\section*{Does a thinner domain wall cost less energy?}

\textbf{Question.} I am modelling a hexagonal ferromagnet at room temperature, with its easy axis along $c$. My assumed constants are exchange stiffness $A=$ 2 × 10⁻¹¹ J/m, uniaxial anisotropy $K=$ 5 × 10⁵ J/m$^3$ and saturation magnetisation $M_s=$ 1.4 × 10⁶ A/m. Two antiparallel domains are separated by a flat Bloch wall. What happens to its width and its energy per area if I make one of these changes, leaving everything else alone?

\begin{enumerate}
\item Halve $K$.
\item Halve $A$.
\item Force the spins to turn through the wall normal (a N\'eel wall).
\item Apply a field with $\mu_0H=$ 0.1 T in the wall plane, perpendicular to the easy axis.
\end{enumerate}

My guess is that a thinner wall contains less misaligned material, so whatever thins the wall should also make it cheaper. Is that right?

\textbf{Answer.} It is right for halving $A$ and wrong for the other three changes. The wall balances two costs, and what matters is which cost you alter.

\subsection*{The wall before any change}

Let $x$ be the wall normal, $z$ the easy axis and $\theta(x)$ the angle of the magnetisation from $+z$. The magnet is unbounded, and everything depends on $x$ alone. In the Bloch wall the unit magnetisation is $(0,\sin\theta,\cos\theta)$, with $\theta=0$ far to the left and $\theta=\pi$ far to the right. The energy per area is
\begin{equation}
\sigma=\int_{-\infty}^{\infty}\left[A\theta'^2+K\sin^2\theta\right]dx .
\end{equation}
There is no magnetostatic term, because the magnetisation has no $x$ component and so creates no magnetic charge. Completing the square gives
\begin{equation}
\sigma=\int_{-\infty}^{\infty}\left(\sqrt{A}\,\theta'-\sqrt{K}\sin\theta\right)^2dx
+2\sqrt{AK}\int_0^{\pi}\sin\theta\,d\theta .
\end{equation}
The second term equals $4\sqrt{AK}$ whatever the profile. The first is smallest when it vanishes, so with the centre at $x=0$
\begin{equation}
\theta'=\frac{\sin\theta}{\Delta},\qquad
\tan\frac{\theta}{2}=e^{x/\Delta},\qquad
\Delta=\sqrt{\frac{A}{K}},\qquad
\sigma_0=4\sqrt{AK}.
\end{equation}
The vanishing square also means $A\theta'^2=K\sin^2\theta$ at every point: exchange and anisotropy each supply half of $\sigma_0$.

For the width I use Lilley's definition: draw the tangent to $\theta(x)$ at the centre and measure the distance over which it runs from one domain angle to the other. Here the slope is $1/\Delta$ and the angle is $\pi$, so $W_0=\pi\Delta$. Your constants give $W_0=$ 19.9 nm and $\sigma_0=$ 0.0126 J/m$^2$.

The equal split is the tool for reasoning. Stretch the wall by a factor $s$: the exchange share is divided by $s$ and the anisotropy share is multiplied by $s$. If $A$ has also been multiplied by $a$ and $K$ by $k$, then
\begin{equation}
\sigma(s)=\frac{\sigma_0}{2}\left(\frac{a}{s}+k\,s\right).
\end{equation}

\subsection*{1. Halve the anisotropy}

\emph{Reasoning.} Freeze the wall shape for a moment. Half of the anisotropy share disappears, which is a quarter of the total. Exchange is now the larger share, so the wall can save more by stretching. It becomes wider, and its energy ends below $3\sigma_0/4$.

\emph{Calculation.} With $a=1$ and $k=1/2$, the minimum of $\sigma(s)$ lies at $s=\sqrt{a/k}=$ 1.41. The width rises to 28.1 nm and the energy falls to 0.00894 J/m$^2$, a drop of 29.3 \%. This wall is wider and cheaper, against your guess.

\subsection*{2. Halve the exchange stiffness}

\emph{Reasoning.} The frozen wall again loses a quarter of its energy, but now anisotropy is the larger share. The wall saves more by contracting.

\emph{Calculation.} With $a=1/2$ and $k=1$, the minimum lies at $s=\sqrt{a/k}=$ 0.707. The width falls to 14.0 nm. The energy is the same as in change 1, since $A$ and $K$ enter $\sigma_0$ through their product. This wall is thinner and cheaper, as you guessed.

Halving $K$ and halving $A$ lower the minimum energy equally, but they move the minimum to opposite sides of the original width. The figure shows this by plotting $\sigma(s)/\sigma_0$ against the stretch factor $s$ for the unchanged wall and for each change, with the other constant held fixed. The two changed curves cross at the frozen shape, $s=1$, where each wall costs $3\sigma_0/4$; from there the wall with half the $K$ saves more by stretching and the wall with half the $A$ by contracting.

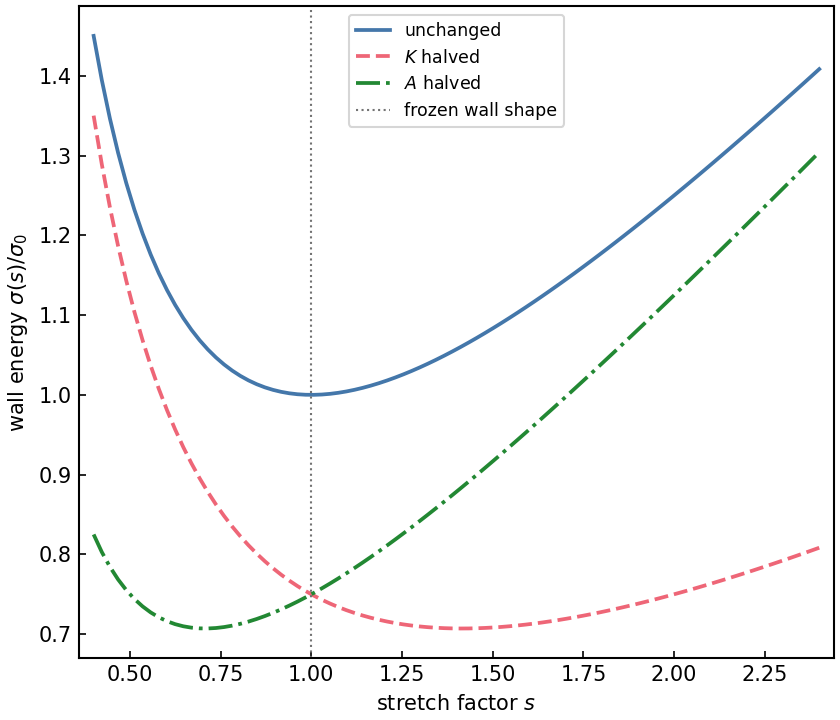

\subsection*{3. Turn through the wall normal}

\emph{Reasoning.} The unit magnetisation is now $(\sin\theta,0,\cos\theta)$. Its $x$ component varies along $x$, so magnetic charge appears inside the wall. The resulting field penalises misaligned spins, just as extra anisotropy would. The wall must therefore contract and cost more.

\emph{Calculation.} The normal component of $\mathbf B$ is continuous and vanishes in the domains, so the demagnetising field is $H_x=-M_s\sin\theta$. Its energy density is
\begin{equation}
-\frac{\mu_0}{2}M_xH_x=K_d\sin^2\theta,\qquad K_d=\frac{\mu_0M_s^2}{2}.
\end{equation}
This has the same angular form as the anisotropy, so $K$ is replaced by $K+K_d$:
\begin{equation}
W_N=\pi\sqrt{\frac{A}{K+K_d}},\qquad \sigma_N=4\sqrt{A(K+K_d)} .
\end{equation}
In your model $K_d/K=$ 2.46. The width falls to 10.7 nm and the energy rises to 0.0235 J/m$^2$. This wall is thinner and dearer.

\subsection*{4. Apply a transverse field}

Take $H$ as the uniform internal field along $+y$, and let the Bloch wall turn through $+y$, so that its centre points along the field.

\emph{Reasoning.} The field favours the centre of the wall over the domains, so the wall energy should fall. Two effects compete for the width. The domains tilt towards $+y$, leaving a smaller angle to cover. But the centre is now less costly, so the spins turn more slowly there. The sign needs a calculation.

\emph{Calculation.} Define $h=\frac{1}{2}M_s\mu_0H/K$, which is 0.140 here. Anisotropy and field together give
\begin{equation}
K\sin^2\theta-\mu_0M_sH\sin\theta=K(\sin\theta-h)^2-Kh^2 .
\end{equation}
For $0\le h<1$ the domains settle at $\sin\theta_0=h$, on either side of $+y$. Measure the wall energy from that of these domains. Completing the square as before gives $\theta'=(\sin\theta-h)/\Delta$ and
\begin{equation}
\sigma_H=2\sqrt{AK}\int_{\theta_0}^{\pi-\theta_0}(\sin\theta-h)\,d\theta
=4\sqrt{AK}\left[\sqrt{1-h^2}-h\arccos h\right].
\end{equation}
The angle covered is $\pi-2\theta_0=2\arccos h$ and the central slope is $(1-h)/\Delta$, so
\begin{equation}
W_H=\frac{2\arccos h}{1-h}\,\Delta=\left[\pi+(\pi-2)h+\dots\right]\Delta .
\end{equation}
The coefficient $\pi-2$ is positive: slower turning wins over the smaller angle. The width rises to 21.0 nm. To first order the energy falls by the fraction $\pi h/2$, or 22.0 \%; the full formula gives 21.0 \%, leaving 0.00999 J/m$^2$. This wall is wider and cheaper.

\subsection*{The four answers together}

\begin{center}
\begin{tabular}{lcc}
Change & $W/W_0$ & $\sigma/\sigma_0$\\
\hline
$K$ halved & 1.41 & 0.707\\
$A$ halved & 0.707 & 0.707\\
N\'eel rotation & 0.537 & 1.86\\
Transverse field & 1.06 & 0.790
\end{tabular}
\end{center}

Your guess can be repaired for the field-free Bloch wall by writing its energy in two ways:
\begin{equation}
\sigma_0=\frac{4}{\pi}KW_0=\frac{4\pi A}{W_0}.
\end{equation}
At fixed $K$, a thinner wall is cheaper, because less misaligned material is paid for at the same rate. At fixed $A$, a thinner wall is dearer, because the same rotation is squeezed into a shorter distance. The N\'eel wall follows the second rule too, with $K+K_d$ in place of $K$.